# Appendix: Singlet double excitations of a closed shell and their biorthogonal basis

## Conventions

The spatial orbitals $\phi_p$ are real and orthonormal. The normalised reference determinant $|0\rangle$ has $O$ doubly occupied orbitals, labelled $i,j,k,l$, and $V$ empty (virtual) orbitals, labelled $a,b,c,d$. The labels $p,q,r,s$ run over both kinds. Spin labels are $\sigma,\tau\in\{\alpha,\beta\}$, and spin is measured in units of $\hbar$, with total spin $S$ and projection $M$. From the fermion operators $a^\dagger_{p\sigma}$ and $a_{p\sigma}$ we form

$$X^\sigma_{pq}=a^\dagger_{p\sigma}a_{q\sigma},\qquad E_{pq}=X^\alpha_{pq}+X^\beta_{pq}.$$

The nuclei are fixed and the Hamiltonian is spin-free,

$$H=h_0+\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}.\tag{A1}$$

Here $h_0$ is the nuclear repulsion, $h_{pq}$ is a one-electron integral, and $(pq|rs)$ is the Coulomb repulsion between the electron distributions $\phi_p\phi_q$ and $\phi_r\phi_s$.

A virtual label never equals an occupied one, so all the operators $a^\dagger_{a\sigma}$ and $a_{i\tau}$ anticommute with one another. The double excitations studied below can therefore be written in two ways,

$$|\Phi_{ij}^{ab}\rangle=E_{ai}E_{bj}|0\rangle=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{j\tau}a_{i\sigma}|0\rangle,\tag{A2}$$

and they obey $\Phi_{ij}^{ab}=\Phi_{ji}^{ba}$.

## Problem 1. Spin and number of the functions

Show that every $\Phi_{ij}^{ab}$ is a singlet. Count the functions that remain distinct under $\Phi_{ij}^{ab}=\Phi_{ji}^{ba}$, and sort them by spatial occupation.

**Solution.** The spin operators are $S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta}$, $S_-=S_+^\dagger$ and $\mathbf S^2=S_-S_++S_z(S_z+1)$. The anticommutation rules give $[S_+,a^\dagger_{p\beta}]=a^\dagger_{p\alpha}$ and $[S_+,a_{p\alpha}]=-a_{p\beta}$, while $S_+$ commutes with $a^\dagger_{p\alpha}$ and $a_{p\beta}$. With the spin-flip operator $Y_{pq}=a^\dagger_{p\alpha}a_{q\beta}$ it follows that

$$[S_+,X^\alpha_{pq}]=-Y_{pq},\qquad [S_+,X^\beta_{pq}]=+Y_{pq}.\tag{A3}$$

The two commutators cancel in $E_{pq}$. This operator also conserves the number of electrons of each spin, so it commutes with $S_z$. Since $S_+$ and $S_z$ annihilate the closed shell, they annihilate $\Phi_{ij}^{ab}$, which thus has $S=0$.

The compound label $ai$ takes $OV$ values. A function is specified by an unordered pair $\{ai,bj\}$, with repetition allowed, so the number of functions is

$$N_2=\tfrac12\,OV(OV+1).\tag{A4}$$

If $i=j$ or $a=b$, the functions $\Phi_{ij}^{ab}$ and $\Phi_{ji}^{ab}$ coincide. Otherwise they are two functions with the same spatial occupation. This gives four classes:

| Labels | Singly occupied orbitals | Spatial occupations | Functions per occupation |
|---|---|---|---|
| $i=j,\ a=b$ | 0 | $OV$ | 1 |
| $i=j,\ a<b$ | 2 | $OV(V-1)/2$ | 1 |
| $i<j,\ a=b$ | 2 | $OV(O-1)/2$ | 1 |
| $i<j,\ a<b$ | 4 | $OV(O-1)(V-1)/4$ | 2 |

The products of the last two columns add up to (A4).

## Problem 2. Four open shells

For $i\ne j$ and $a\ne b$, list the determinants with $M=0$, diagonalise $\mathbf S^2$ among them, and expand $\Phi_{ij}^{ab}$ and $\Phi_{ji}^{ab}$ in them.

**Solution.** Two of the four unpaired electrons must have spin $\alpha$, which leaves $\binom42=6$ orthonormal determinants. We fix their phases by

$$\begin{aligned}
D_1&=X^\alpha_{ai}X^\alpha_{bj}|0\rangle,& D_2&=X^\beta_{ai}X^\beta_{bj}|0\rangle,\\
D_3&=X^\alpha_{ai}X^\beta_{bj}|0\rangle,& D_4&=X^\beta_{ai}X^\alpha_{bj}|0\rangle,\\
D_5&=X^\alpha_{aj}X^\beta_{bi}|0\rangle,& D_6&=X^\beta_{aj}X^\alpha_{bi}|0\rangle.
\end{aligned}$$

The operator $S_+$ maps them onto the four determinants with $M=1$,

$$\begin{aligned}
G_1&=Y_{ai}X^\alpha_{bj}|0\rangle,& G_2&=X^\alpha_{ai}Y_{bj}|0\rangle,\\
G_3&=Y_{ai}X^\beta_{bj}|0\rangle,& G_4&=X^\beta_{ai}Y_{bj}|0\rangle.
\end{aligned}$$

Equation (A3) gives, for example, $S_+D_1=-G_1-G_2$. For $D_5$ and $D_6$ the two annihilators must then be interchanged, at the cost of a sign:

$$S_+D_5=\left(-Y_{aj}X^\beta_{bi}+X^\alpha_{aj}Y_{bi}\right)|0\rangle=G_3-G_1.$$

Collecting all six results as $S_+D_n=\sum_mG_mB_{mn}$, we find

$$B=\begin{pmatrix}-1&0&0&1&-1&0\\-1&0&1&0&0&-1\\0&1&-1&0&1&0\\0&1&0&-1&0&1\end{pmatrix}.$$

At $M=0$ we have $\mathbf S^2=S_-S_+$, whose matrix is $B^{\mathsf T}B$. Its nonzero eigenvalues are those of

$$BB^{\mathsf T}=2\cdot\mathbf 1+ww^{\mathsf T},\qquad w=(1,1,-1,-1)^{\mathsf T},$$

namely 6 along $w$ and 2 in the three directions orthogonal to $w$. The remaining two eigenvalues of $B^{\mathsf T}B$ are zero. Since the eigenvalues equal $S(S+1)$, **the six determinants hold two singlets, three triplets and one quintet.** The quintet is proportional to $B^{\mathsf T}w$, that is, to $D_1+D_2-D_3-D_4+D_5+D_6$. Multiplication by $B^{\mathsf T}B$ shows that $D_1-D_2$, $D_3-D_4$ and $D_5-D_6$ are triplets.

For equal spins, interchanging the annihilators gives $X^\sigma_{aj}X^\sigma_{bi}=-X^\sigma_{ai}X^\sigma_{bj}$. Expansion of the two products of $E$ operators therefore yields

$$\begin{aligned}\Phi_{ij}^{ab}&=D_1+D_2+D_3+D_4,\\ \Phi_{ji}^{ab}&=-D_1-D_2+D_5+D_6.\end{aligned}\tag{A5}$$

Both coefficient vectors are annihilated by $B$, in agreement with Problem 1.

## Problem 3. Overlap and completeness

Find the overlap of two functions (A2) for arbitrary labels. Show that the $N_2$ functions are a basis of the doubly excited singlets.

**Solution.** For four open shells, (A5) shows that each function contains four determinants and that the two share $D_1$ and $D_2$ with opposite signs. Their overlap matrix is

$$\mathcal S=\begin{pmatrix}4&-2\\-2&4\end{pmatrix}.\tag{A6}$$

For arbitrary labels, take the term of $\Phi_{ij}^{ab}$ in (A2) with spins $\sigma,\tau$ and the term of $\Phi_{kl}^{cd}$ with spins $\sigma',\tau'$. Their overlap is a product of one antisymmetrised factor for the created electrons and one for the removed electrons,

$$(\delta_{ac}\delta_{bd}\,u-\delta_{ad}\delta_{bc}\,v)(\delta_{ik}\delta_{jl}\,u-\delta_{il}\delta_{jk}\,v),$$

where $u=\delta_{\sigma\sigma'}\delta_{\tau\tau'}$ and $v=\delta_{\sigma\tau'}\delta_{\tau\sigma'}$. Summed over the four spins, $u^2$ and $v^2$ each give 4. The product $uv$ forces all four spins to be equal and gives 2. Hence

$$\langle\Phi_{ij}^{ab}|\Phi_{kl}^{cd}\rangle=4P-2Q,\tag{A7}$$

with

$$\begin{aligned}P&=\delta_{ac}\delta_{bd}\delta_{ik}\delta_{jl}+\delta_{ad}\delta_{bc}\delta_{il}\delta_{jk},\\ Q&=\delta_{ac}\delta_{bd}\delta_{il}\delta_{jk}+\delta_{ad}\delta_{bc}\delta_{ik}\delta_{jl}.\end{aligned}$$

Functions of different spatial occupation are orthogonal. The squared norm is 4 for no open shell and 2 for two open shells, and the block (A6) has eigenvalues 2 and 6. The full overlap matrix is thus positive definite, and the $N_2$ functions are linearly independent.

The operator $\mathbf S^2$ conserves the spatial occupation, so the singlets can be counted one occupation at a time. A closed shell is one singlet, two open shells give one singlet and one triplet, and four open shells give two singlets by Problem 2. These numbers equal the last column of the table in Problem 1. The functions $E_{ai}E_{bj}|0\rangle$ therefore span the whole space of doubly excited singlets, whose dimension is $OV(OV+1)/2$.

## Problem 4. The biorthogonal basis

Construct the dual functions within this space, and use them to extract the coefficients of an arbitrary doubly excited singlet.

**Solution.** For four open shells the coefficients of the dual functions are the rows of

$$\mathcal S^{-1}=\frac16\begin{pmatrix}2&1\\1&2\end{pmatrix}.$$

We accordingly define, for all values of the labels,

$$\bar\Phi_{ij}^{ab}=\frac16\left(2\Phi_{ij}^{ab}+\Phi_{ji}^{ab}\right).\tag{A8}$$

Interchanging $i$ and $j$ interchanges $P$ and $Q$, so (A7) gives

$$\langle\bar\Phi_{ij}^{ab}|\Phi_{kl}^{cd}\rangle=\frac{2(4P-2Q)+(4Q-2P)}{6}=P.\tag{A9}$$

The quantity $P$ vanishes unless the unordered pairs $\{ai,bj\}$ and $\{ck,dl\}$ agree. When they agree, it equals $1+\delta_{ab}\delta_{ij}$. The functions (A8) are thus biorthogonal to the functions (A2), and the duals normalised to unit overlap are $\bar\Phi_{ij}^{ab}/(1+\delta_{ab}\delta_{ij})$.

By Problem 3, any doubly excited singlet has a unique expansion

$$|\Psi_2\rangle=\frac12\sum_{ijab}t_{ij}^{ab}|\Phi_{ij}^{ab}\rangle,\qquad t_{ij}^{ab}=t_{ji}^{ba},\tag{A10}$$

in which the sums are unrestricted. The two terms of $P$ contribute equally, and therefore

$$\langle\bar\Phi_{ij}^{ab}|\Psi_2\rangle=t_{ij}^{ab}\tag{A11}$$

for all labels. In the case $ai=bj$, the factor 2 in (A9) cancels the factor $1/2$ in (A10).

For four open shells, (A5) turns the dual function into

$$\bar\Phi_{ij}^{ab}=\tfrac16\,(D_1+D_2+2D_3+2D_4+D_5+D_6).$$

The determinant $D_3$ has overlaps 1 and 0 with $\Phi_{ij}^{ab}$ and $\Phi_{ji}^{ab}$, as does $\bar\Phi_{ij}^{ab}$. A singlet of this occupation is fixed by these two overlaps, so $\bar\Phi_{ij}^{ab}$ is the singlet component of $D_3$. Projecting any singlet on the dual function gives the same number as projecting it on this one opposite-spin determinant.

## Problem 5. Coupling to the reference

Evaluate $\langle\bar\Phi_{ij}^{ab}|H|0\rangle$ and $\langle0|H|\Phi_{ij}^{ab}\rangle$.

**Solution.** Write $K_{ij}^{ab}=(ia|jb)$, so that $K_{ij}^{ba}=(ib|ja)$ and $K_{ij}^{ab}=K_{ji}^{ba}$. The one-electron part of (A1) moves at most one electron. A term of the two-electron part produces a double excitation when $p,r$ are virtual and $q,s$ are occupied, and its operator string is then that of (A2). For real orbitals $(ai|bj)=(ia|jb)$, so the doubly excited part of $H|0\rangle$ is

$$\big(H|0\rangle\big)_2=\frac12\sum_{ijab}K_{ij}^{ab}|\Phi_{ij}^{ab}\rangle.\tag{A12}$$

This has the form (A10) with $K$ in place of $t$. Equation (A11) gives at once

$$\langle\bar\Phi_{ij}^{ab}|H|0\rangle=(ia|jb).\tag{A13}$$

For the projection on the original function we use (A7). In the sum (A12), $P$ selects $K_{ij}^{ab}$ and $Q$ selects $K_{ij}^{ba}$. Since $H$ is real and symmetric,

$$\langle0|H|\Phi_{ij}^{ab}\rangle=2\,[\,2(ia|jb)-(ib|ja)\,].\tag{A14}$$

No Hartree–Fock condition was used: (A13) and (A14) hold for any real orthonormal orbitals.

## Problem 6. Singlet and triplet pairs

Orthogonalise the two singlets with four open shells, and find the spin of the electron pair that each resulting function removes from the reference.

**Solution.** The eigenvectors of (A6) are the combinations $\Phi^\pm=\Phi_{ij}^{ab}\pm\Phi_{ji}^{ab}$. By (A5),

$$\begin{aligned}\Phi^+&=D_3+D_4+D_5+D_6,\\ \Phi^-&=2D_1+2D_2+D_3+D_4-D_5-D_6.\end{aligned}$$

They are orthogonal, with squared norms 4 and 12. Reordering the annihilators of $\Phi_{ji}^{ab}$ in (A2) gives

$$|\Phi^\pm\rangle=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}\left(a_{j\tau}a_{i\sigma}\mp a_{j\sigma}a_{i\tau}\right)|0\rangle.$$

For $\Phi^+$ the bracket is antisymmetric in $\sigma$ and $\tau$, so it removes a pair of spin 0. For $\Phi^-$ it is symmetric and removes a pair of spin 1. The spin sum selects the same symmetry for the created pair. Both functions have total spin zero, and the names *singlet pair* and *triplet pair* refer to this intermediate coupling.

If $i=j$ or $a=b$, then $\Phi^-$ vanishes and the single function is of the singlet-pair kind. There are thus $O(O+1)V(V+1)/4$ singlet-pair functions and $O(O-1)V(V-1)/4$ triplet-pair functions, which together make up $N_2$.

## Problem 7. Pair energies

Let $|0\rangle$ be a Hartree–Fock determinant with energy $E_0=\langle0|H|0\rangle$. Let a singlet $\Psi$ with $\langle0|\Psi\rangle=1$ satisfy $\langle0|H|\Psi\rangle=E$, and let (A10) be its doubly excited part. Split $E-E_0$ into singlet and triplet pair energies, and find the share of the same-spin determinants.

**Solution.** Single excitations do not couple to $|0\rangle$, by Brillouin's theorem. Triple and higher excitations do not couple because $H$ moves at most two electrons. Equation (A14) then gives

$$E-E_0=\sum_{ijab}t_{ij}^{ab}\left(2K_{ij}^{ab}-K_{ij}^{ba}\right).$$

Suppressing the orbital labels, define

$$t^\pm=t_{ij}^{ab}\pm t_{ij}^{ba},\qquad K^\pm=K_{ij}^{ab}\pm K_{ij}^{ba}.$$

Then $t_{ij}^{ab}=(t^++t^-)/2$ and $2K_{ij}^{ab}-K_{ij}^{ba}=(K^++3\cdot K^-)/2$. The mixed products are odd under $a\leftrightarrow b$ and cancel in the sum, leaving

$$E-E_0=\frac14\sum_{ijab}\left(t^+K^++3\,t^-K^-\right).$$

Each remaining product is unchanged by $a\leftrightarrow b$ and by $i\leftrightarrow j$. Restricting the sums to $i\le j$ and $a\le b$ introduces the weight $4/[(1+\delta_{ij})(1+\delta_{ab})]$, and $K^-$ vanishes for $i=j$ or $a=b$. The result is

$$E-E_0=\sum_{i\le j}e_{ij}^{\mathrm S}+\sum_{i<j}e_{ij}^{\mathrm T},$$

$$e_{ij}^{\mathrm S}=\sum_{a\le b}\frac{t^+K^+}{(1+\delta_{ij})(1+\delta_{ab})},\qquad e_{ij}^{\mathrm T}=3\sum_{a<b}t^-K^-.\tag{A15}$$

An occupation with four open shells enters $\Psi$ as

$$t_{ij}^{ab}\Phi_{ij}^{ab}+t_{ij}^{ba}\Phi_{ji}^{ab}=\tfrac12\left(t^+\Phi^++t^-\Phi^-\right),$$

so the two terms of (A15) belong to the singlet and triplet pairs of Problem 6. The same-spin determinants $D_1$ and $D_2$ each have the coefficient $t^-$ in $\Psi$ and, by (A12), the coefficient $K^-$ in $H|0\rangle$. Together they contribute $2t^-K^-$. The same-spin energy of a pair $i<j$ is therefore $\tfrac23e_{ij}^{\mathrm T}$, and its opposite-spin energy is $e_{ij}^{\mathrm S}+\tfrac13e_{ij}^{\mathrm T}$.

## Problem 8. Second-order pair energies

Take canonical Hartree–Fock orbitals with energies $\varepsilon_p$, every virtual level lying above every occupied level. Find the pair energies in second-order Møller–Plesset theory. Find also the error made by treating the normalised functions $\Phi_{ij}^{ab}/2$ and $\Phi_{ji}^{ab}/2$ of Problem 2 as orthogonal.

**Solution.** The zeroth-order Hamiltonian is $F=\sum_p\varepsilon_pE_{pp}$, with $F|0\rangle=F_0|0\rangle$. From $[F,E_{ai}]=(\varepsilon_a-\varepsilon_i)E_{ai}$ we obtain

$$(F-F_0)|\Phi_{ij}^{ab}\rangle=\Delta\,|\Phi_{ij}^{ab}\rangle,\qquad \Delta=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0.$$

The first-order function, taken orthogonal to $|0\rangle$, satisfies

$$(F-F_0)|\Psi^{(1)}\rangle=-(H-E_0)|0\rangle.$$

By Brillouin's theorem the right side consists of double excitations, so $\Psi^{(1)}$ has the form (A10). Projection on $\bar\Phi_{ij}^{ab}$, with (A11) and (A13), gives one uncoupled equation for each amplitude, whose solution is

$$t_{ij}^{ab}=-\frac{(ia|jb)}{\Delta}.\tag{A16}$$

The second-order energy is $\langle0|H|\Psi^{(1)}\rangle$, so the algebra of Problem 7 applies with $t^\pm=-K^\pm/\Delta$:

$$e_{ij}^{\mathrm S}=-\sum_{a\le b}\frac{(K^+)^2}{(1+\delta_{ij})(1+\delta_{ab})\,\Delta},\qquad e_{ij}^{\mathrm T}=-3\sum_{a<b}\frac{(K^-)^2}{\Delta}.\tag{A17}$$

Neither pair energy can be positive. An occupation with four open shells contributes $-[(K^+)^2+3(K^-)^2]/\Delta$. Its triplet part vanishes if $(ia|jb)=(ib|ja)$, and is three times its singlet part if one of these two integrals is zero.

By (A14), the two nonorthogonal functions couple to the reference through $K^++3\cdot K^-$ and $K^+-3\cdot K^-$. Treating them as orthogonal would give

$$-\frac{(K^++3\cdot K^-)^2+(K^+-3\cdot K^-)^2}{4\Delta}=-\frac{\tfrac12(K^+)^2+\tfrac92(K^-)^2}{\Delta}.\tag{A18}$$

Dropping the off-diagonal element of (A6) thus halves the singlet part of this occupation and multiplies its triplet part by $3/2$.

## Problem 9. Singlet and triplet pair energies of a LiH model

The LiH molecule has four electrons, so a closed-shell reference has $O=2$. Consider a model with a lithium core orbital 1, a bonding orbital 2 and two virtual orbitals 3 and 4, all of $\sigma$ symmetry and taken as canonical Hartree–Fock orbitals. The orbital energies and integrals are assumed parameters, and the results are those of this model. The assumed energies $\varepsilon_1,\dots,\varepsilon_4$ are −65, −8, 2 and 14 eV. The assumed integrals $K_{ij}^{ab}=(ia|jb)$, in eV, are:

| $ij$ | $ab=33$ | $ab=34$ | $ab=43$ | $ab=44$ |
|---|---|---|---|---|
| 11 | 0.60 | 0.10 | 0.10 | 0.25 |
| 22 | 0.40 | 0.90 | 0.90 | 3.00 |
| 12 | 0.10 | 0.01 | 0.10 | 0.05 |

Count the doubly excited singlets, treat the occupation with four open shells in both bases, and find all second-order pair energies.

**Solution.** With $O=V=2$, (A4) gives 10 singlets. By Problem 6, nine are singlet-pair functions and one is a triplet-pair function.

The occupation with four open shells has $ij=12$ and $ab=34$, and its denominator is 89 eV. Equation (A14) gives −0.160 eV for $\langle0|H|\Phi_{12}^{34}\rangle$ and 0.380 eV for $\langle0|H|\Phi_{21}^{34}\rangle$. By (A16) the amplitudes of these two functions are −1.12 × 10⁻⁴ and −0.00112. The products of amplitude and coupling are 0.0180 meV and −0.427 meV, with the sum −0.409 meV. The first product is positive, so the contribution of a single nonorthogonal function need not lower the energy.

In the orthogonal basis, $K^+$ is 0.110 eV and $K^-$ is −0.0900 eV. They give a singlet part of −0.136 meV and a triplet part of −0.273 meV, with the same sum. Formula (A18), which omits the overlap, would give −0.478 meV, too large in magnitude by 17 percent.

Does omitting the overlap always exaggerate the second-order energy of this occupation? The plot shows the singlet part, the triplet part, their sum and (A18) as $K_{12}^{34}$ is varied, with $K_{12}^{43}$ fixed at 0.10 eV and $\Delta$ at 89 eV. Formula (A18) is too large in magnitude where the triplet part dominates, as at the model value, and too small where the singlet part dominates; it crosses the correct sum at $K_{12}^{34}$ = 0.0268 eV, where the two parts are equal.

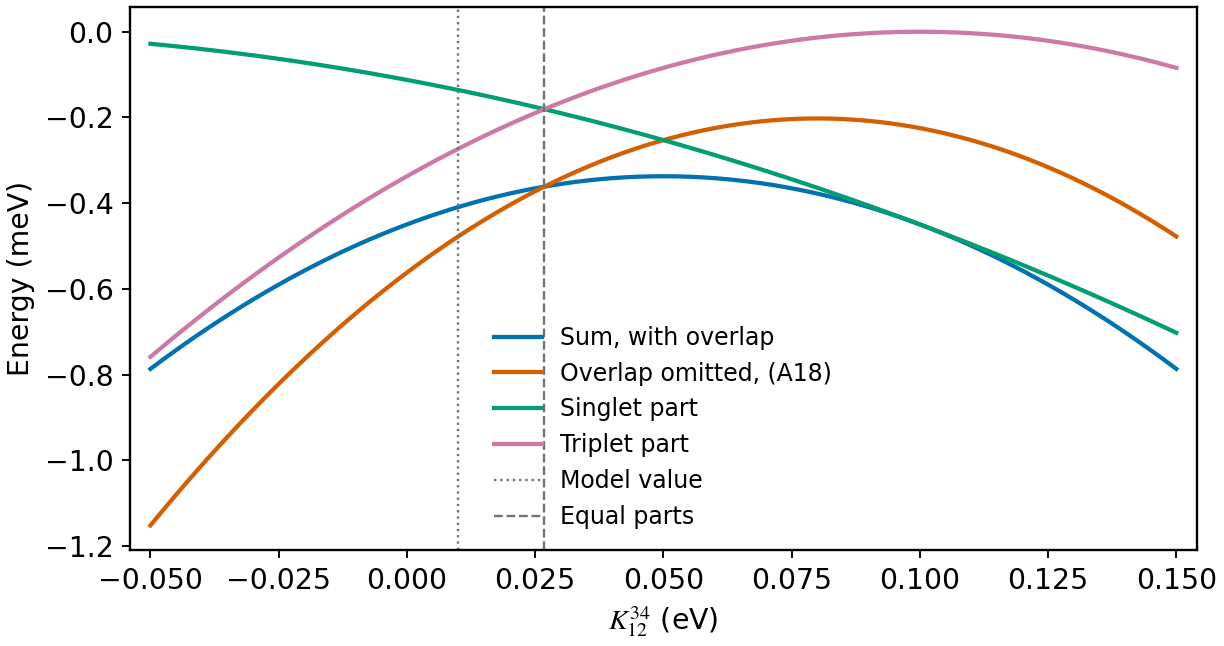

The terms of (A17) for all nine occupations are:

| $ij$ | $ab$ | $\Delta$ (eV) | Singlet term (meV) | Triplet term (meV) |
|---|---|---|---|---|
| 11 | 33 | 134 | −2.69 | 0 |
| 11 | 34 | 146 | −0.137 | 0 |
| 11 | 44 | 158 | −0.396 | 0 |
| 22 | 33 | 20 | −8 | 0 |
| 22 | 34 | 32 | −50.6 | 0 |
| 22 | 44 | 44 | −205 | 0 |
| 12 | 33 | 77 | −0.260 | 0 |
| 12 | 34 | 89 | −0.136 | −0.273 |
| 12 | 44 | 101 | −0.0495 | 0 |

Summing over the virtual labels gives the pair energies:

| Pair | $e^{\mathrm S}_{ij}$ (meV) | $e^{\mathrm T}_{ij}$ (meV) |
|---|---|---|
| Core, 11 | −3.22 | 0 |
| Bond, 22 | −263 | 0 |
| Core–bond, 12 | −0.445 | −0.273 |

The second-order correlation energy of the model is −267 meV, of which the bond pair supplies 98.5 percent. The core and bond pairs have no triplet part, since each is removed from a single spatial orbital. In the core–bond pair the triplet term outweighs the singlet term for $ab=34$, but the singlet pair also receives the terms $ab=33$ and $ab=44$ and is the larger in total. The triplet pair carries 38.0 percent of the core–bond energy. Two thirds of the triplet pair energy, −0.182 meV, is the entire same-spin correlation energy of the model at second order.